# Yaw stiffness of a square bump array: a twisting torque that is not there

## The model

**Student:** My yaw stiffness for the ball grid array came back marked wrong. I have checked the algebra twice, and I want to defend it.

**Lecturer:** The answer is wrong, although the algebra is sound. Put the premises on the board, and then we can find the line at fault.

**Student:** A die sits on an $n\times n$ square array of identical molten solder joints with pitch $p$. The exercise is a Sn-Ag-Cu ball grid array with $n$ = 16 and $p$ = 0.8 mm. Each joint connects two circular pads of radius $a$, for which I assume 0.2 mm. The liquid has a fixed volume, covers both pads and is pinned at their rims. Its energy is the surface tension $\gamma$ times the area of its free surface. Gravity on the liquid is left out, and the joints have no mass and no damping.

The die is a rigid, uniform, thin square plate of mass $M$ and side $np$, centred on the array. It is held parallel to the substrate at a fixed gap $h$. That leaves three coordinates: the shifts $X$ and $Y$ of its centre, and the yaw angle $\theta$, counted anticlockwise from above. When all three vanish, each upper pad lies directly over its lower pad.

**Lecturer:** And the stiffnesses?

**Student:** Offsets are small compared with $a$ and $h$, and I keep the energy to second order. Shifting one upper pad by a vector $\mathbf u$ of length $u$, without turning it, costs $\tfrac12ku^2$. That defines the lateral stiffness $k>0$. A pure yaw of the die costs $\tfrac12K\theta^2$, which defines the yaw stiffness $K$.

The pad centres are at $x_i=[i-(n+1)/2]\,p$ and $y_j=[j-(n+1)/2]\,p$, with $i$ and $j$ running from 1 to $n$. The coordinates sum to zero, and $\sum_i x_i^2=p^2n(n^2-1)/12$. Each $x_i$ occurs in $n$ joints, and so does each $y_j$, which gives

$$S=\sum_{i,j}\left(x_i^2+y_j^2\right)=\frac{n^2p^2(n^2-1)}{6}. \tag{1}$$

To first order the centre of an upper pad moves by

$$\mathbf u_{ij}=(X-\theta y_j,\;Y+\theta x_i). \tag{2}$$

The moment of inertia of the die about its central vertical axis is

$$I=\frac{M}{(np)^2}\int_{-np/2}^{np/2}\int_{-np/2}^{np/2}(x^2+y^2)\,dx\,dy=\frac{Mn^2p^2}{6}. \tag{3}$$

**Lecturer:** I accept all three equations. Label the next ones with a W, so that nobody copies them as true.

## The wrong attempt

**Student:** When the die yaws, each pad is carried sideways, and it also turns through $\theta$ about its own centre. I include both motions. Let $\psi$ be the angle round the rim, with outward normal $\mathbf e=(\cos\psi,\sin\psi)$ and tangent $\mathbf t=(-\sin\psi,\cos\psi)$. A point of the rim moves by

$$\mathbf d=\mathbf u+a\theta\,\mathbf t. \tag{4}$$

Surface tension acts at the rim, so I spread the stiffness $k$ evenly round it, as a ring of small springs. The cross term integrates to zero, and one joint stores

$$U_{\mathrm w}=\frac{k}{4\pi}\int_0^{2\pi}\mathbf d\cdot\mathbf d\;d\psi=\frac12ku^2+\frac12ka^2\theta^2. \tag{W1}$$

Each pad therefore feels a twisting torque $-ka^2\theta$ as well as the force $-k\mathbf u$. Adding up the $n^2$ joints for a pure yaw, I get

$$K_{\mathrm w}=k\,(S+n^2a^2)=kn^2\left[\frac{p^2(n^2-1)}{6}+a^2\right]. \tag{W2}$$

The squared angular frequencies are $\omega_x^2=n^2k/M$ for lateral motion and $\omega_{\theta,\mathrm w}^2=K_{\mathrm w}/I$ for yaw, so

$$\frac{\omega_{\theta,\mathrm w}}{\omega_x}=\sqrt{1-\frac{1-6a^2/p^2}{n^2}}. \tag{W3}$$

For our array that is 0.998779. The dimensions are right, the stiffness is positive, and (W1) returns $\tfrac12ku^2$ for a pure shift. What more can you ask?

## The symptom

**Lecturer:** Set $n=1$.

**Student:** Then $S=0$ and $K_{\mathrm w}=ka^2$. A die on a single central joint oscillates in yaw with angular frequency $(a/p)\sqrt{6k/M}$.

**Lecturer:** About which orientation?

**Student:** About $\theta=0$.

**Lecturer:** Turn the die through a small angle, hold it there and let the liquid come to rest. Describe the joint.

**Student:** The lower rim is the same circle as before. The upper rim has turned about its centre, so it is the same circle too. The gap and the volume have not changed.

**Lecturer:** Then the liquid has the same boundary, the same shapes open to it and the same least area. By your own premise it has the same energy. Yet (W1) says that the energy has risen by $\tfrac12ka^2\theta^2$. Your formula gives a single round joint a preferred orientation, and nothing in the joint marks one. That is the symptom: the yaw stiffness has to vanish at $n=1$, and yours does not.

**Student:** Perhaps I have the wrong coefficient. If I spread the springs over the face of the pad, the mean squared radius is $a^2/2$, and the torque is halved.

**Lecturer:** Then you have $ka^2/2$ at $n=1$ and the same contradiction. An energy that is constant in $\theta$ has zero second derivative, so any nonzero coefficient fails.

## The faulty line

**Student:** But (4) is plain kinematics. The points of the rim do move.

**Lecturer:** They do, and (4) is correct. The faulty line is (W1), which charges energy for the whole of $\mathbf d$. The part $a\theta\,\mathbf t$ slides the rim along itself and leaves the boundary of the liquid where it was. Equations (W2) and (W3) inherit that charge.

**Student:** Roundness cannot be the whole argument. My ring of springs is round, and it resists twisting.

**Lecturer:** The argument uses two premises: the pad is round, and the energy depends on the shape of the surface alone. Your springs break the second. Each ties a particular point of the upper rim to a particular point of the lower rim, so their energy depends on which point is paired with which. An area contains no such pairing.

**Student:** I would like to see that in a calculation. If I draw vertical lines on the surface and twist the top, the lines become helices and get longer. Surely the area grows.

**Lecturer:** Take a model joint whose horizontal sections are circles of radius $a$, with their centres on a straight line. Its volume is $\pi a^2h$ at any offset. Shift the top by $u$ along $x$, and twist it by $\theta$ so that your lines do wind round. At height $z$ the surface is

$$\mathbf R(\psi,z)=\left(\frac{uz}{h}+a\cos\chi,\;a\sin\chi,\;z\right),\qquad \chi=\psi+\frac{\theta z}{h}.$$

Its tangent vectors are

$$\partial_\psi\mathbf R=a(-\sin\chi,\cos\chi,0),\qquad \partial_z\mathbf R=\left(\frac uh,0,1\right)+\frac{\theta}{h}\,\partial_\psi\mathbf R.$$

Now form the area element.

**Student:** The twist term is parallel to $\partial_\psi\mathbf R$, so it drops out of the cross product. What remains is

$$dA=a\sqrt{1+\frac{u^2}{h^2}\cos^2\chi}\;d\psi\,dz.$$

At each height $\chi$ runs through a full period as $\psi$ does. So

$$A=ah\int_0^{2\pi}\sqrt{1+\frac{u^2}{h^2}\cos^2\chi}\;d\chi=2\pi ah+\frac{\pi a}{2h}u^2+O(u^4), \tag{5}$$

and $\theta$ has gone. With no offset, my helices are longer, but they lie closer together by the same factor.

**Lecturer:** Yes. Multiplying (5) by $\gamma$ also gives the lateral stiffness of this model joint:

$$k=\frac{\pi\gamma a}{h}. \tag{6}$$

Look at what enters the integrand. The quantity $u\cos\chi$ is the component of the rim displacement along the outward normal. If you want a rim integral for a rigid motion of the pad, the second-order term of (5) supplies it:

$$U_{\text{joint}}=\frac{k}{2\pi}\int_0^{2\pi}(\mathbf d\cdot\mathbf e)^2\,d\psi=\frac12ku^2. \tag{7}$$

The twist disappears because $\mathbf t\cdot\mathbf e=0$. Equations (W1) and (7) agree for a pure shift, which is why your check could not tell them apart.

**Student:** Does the absence of a torque depend on that choice of shape?

**Lecturer:** No. Turning an upper pad about its own centre leaves its rim unchanged at any offset and for any volume of liquid, so the energy is independent of that rotation. The choice of shape is needed for the value of $k$ in (6). The rest holds for any $k$.

## The mended derivation

**Student:** If no joint exerts a twisting torque on its pad, what turns the die back?

**Lecturer:** The lateral forces, acting at their distances from the centre of the die. Put (2) into (7) and sum over the joints.

**Student:** I get

$$U=\frac12n^2k\,(X^2+Y^2)+k\theta\sum_{i,j}(Yx_i-Xy_j)+\frac12kS\,\theta^2.$$

The middle sum vanishes because the array is centred, so shift and yaw are uncoupled. With (1), the yaw stiffness is

$$\boxed{K=kS=\frac{k\,n^2p^2(n^2-1)}{6}.} \tag{8}$$

**Lecturer:** Check it with forces. In a pure yaw, a joint at distance $r$ from the centre is offset by $r\theta$ at right angles to its radius. It pulls back with a force $kr\theta$ on a lever arm $r$. The total torque is $-k\theta\sum r^2=-kS\theta$, as (8) requires. Now find the frequencies.

**Student:** The kinetic energy is $\tfrac12M(\dot X^2+\dot Y^2)+\tfrac12I\dot\theta^2$. The equations of motion are $M\ddot X=-n^2kX$, the same for $Y$, and $I\ddot\theta=-K\theta$. With (3) and (8), the undamped frequencies obey

$$\omega_x^2=\frac{n^2k}{M},\qquad \omega_\theta^2=\frac{(n^2-1)\,k}{M},\qquad \boxed{\frac{\omega_\theta}{\omega_x}=\sqrt{1-\frac1{n^2}}.} \tag{9}$$

At $n=1$ the yaw stiffness and the yaw frequency both vanish, so the symptom is gone. But I have one more objection. The parallel-axis theorem gives each piece of the die a term for turning about its own centre. Why should the inertia have such a term when the stiffness has none?

**Lecturer:** Because turning a piece of the die moves mass, whereas turning a round pad moves no boundary. Cut the die into $n^2$ squares of side $p$ and mass $m=M/n^2$, one over each joint. Each has a moment of inertia $mp^2/6$ about its own centre, so

$$I=mS+\frac{Mp^2}{6}.$$

If the first term stood alone, $K/I$ would be $k/m$, which equals $\omega_x^2$. The second term is the fraction $1/n^2$ of $I$, and it has no partner in $K$. That is the origin of the $1/n^2$ in (9). Your twisting torque gave it a false partner.

The frequency ratio $\omega_\theta/\omega_x$ from (9) and from your (W3) is plotted against $n$, treated as continuous, for $a$ = 0.2 mm and $p$ = 0.8 mm. At $n=1$ the mended ratio falls to zero, while yours stops at $\sqrt6\,a/p$ = 0.612. Both curves approach 1 as the array grows, so the fault that is plain for a single joint can hardly be seen at $n$ = 16.

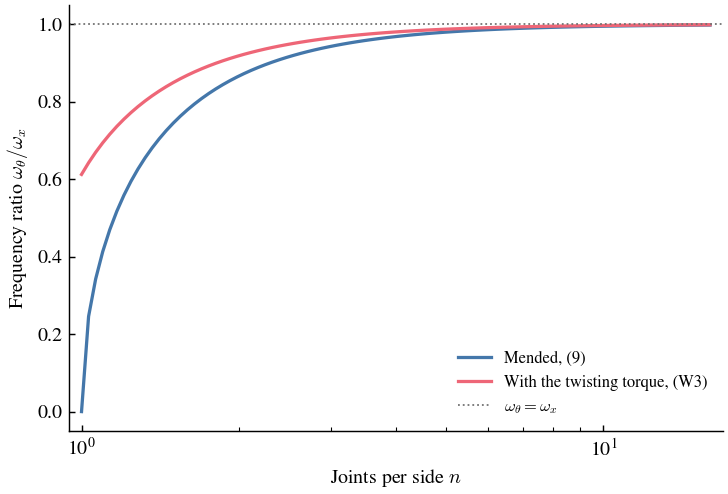

## The size of the error

**Student:** Then let me see how much it cost me. Dividing (W2) by (8), for $n\ge2$, gives the relative error of the stiffness:

$$\varepsilon=\frac{K_{\mathrm w}}{K}-1=\frac{6a^2}{(n^2-1)\,p^2}. \tag{10}$$

The yaw frequency is too high by the fraction $\sqrt{1+\varepsilon}-1$. Neither error depends on $k$ or $M$.

**Lecturer:** For absolute values, assume a surface tension of 0.5 N/m, a gap of 0.3 mm and a die mass of 0.5 g. Like the pad radius, these are parameters of a model of the molten Sn-Ag-Cu array, and the results are the model's. Equation (6) gives $k$ = 1.05 N/m, and (1) gives $S$ = 6963.2 mm². With $f=\omega/2\pi$, the two calculations compare as follows.

| Quantity | Mended | Wrong |
|---|---|---|
| Yaw stiffness (N m per radian) | 0.0072918 | 0.0073026 |
| Lateral frequency $f_x$ (Hz) | 116.538 | 116.538 |
| Yaw frequency $f_\theta$ (Hz) | 116.311 | 116.396 |
| Ratio $f_\theta/f_x$ | 0.998045 | 0.998779 |
| Splitting $f_x-f_\theta$ (Hz) | 0.228 | 0.142 |

**Student:** So my stiffness is too high by 0.147 % and my yaw frequency by 0.0735 %. That hardly seems worth the red ink.

**Lecturer:** It is small here because the true stiffness grows as $n^2(n^2-1)$, while your extra term grows as $n^2$. With the same pads and pitch on a 2 by 2 array, (10) gives 12.5 %. And look at the last row of the table. From (9) and (W3),

$$\omega_x^2-\omega_\theta^2=\frac kM,\qquad \omega_x^2-\omega_{\theta,\mathrm w}^2=\frac kM\left(1-\frac{6a^2}{p^2}\right).$$

**Student:** Then I lose the fraction $6a^2/p^2$ of that difference, which is 37.5 % for these pads, and a larger array does nothing to reduce it.

**Lecturer:** Correct. In the 16 by 16 array, the yaw frequency lies 0.196 % below the lateral frequency. Your twisting torque puts it 0.122 % below, so the splitting of the two modes comes out 37.52 % too small.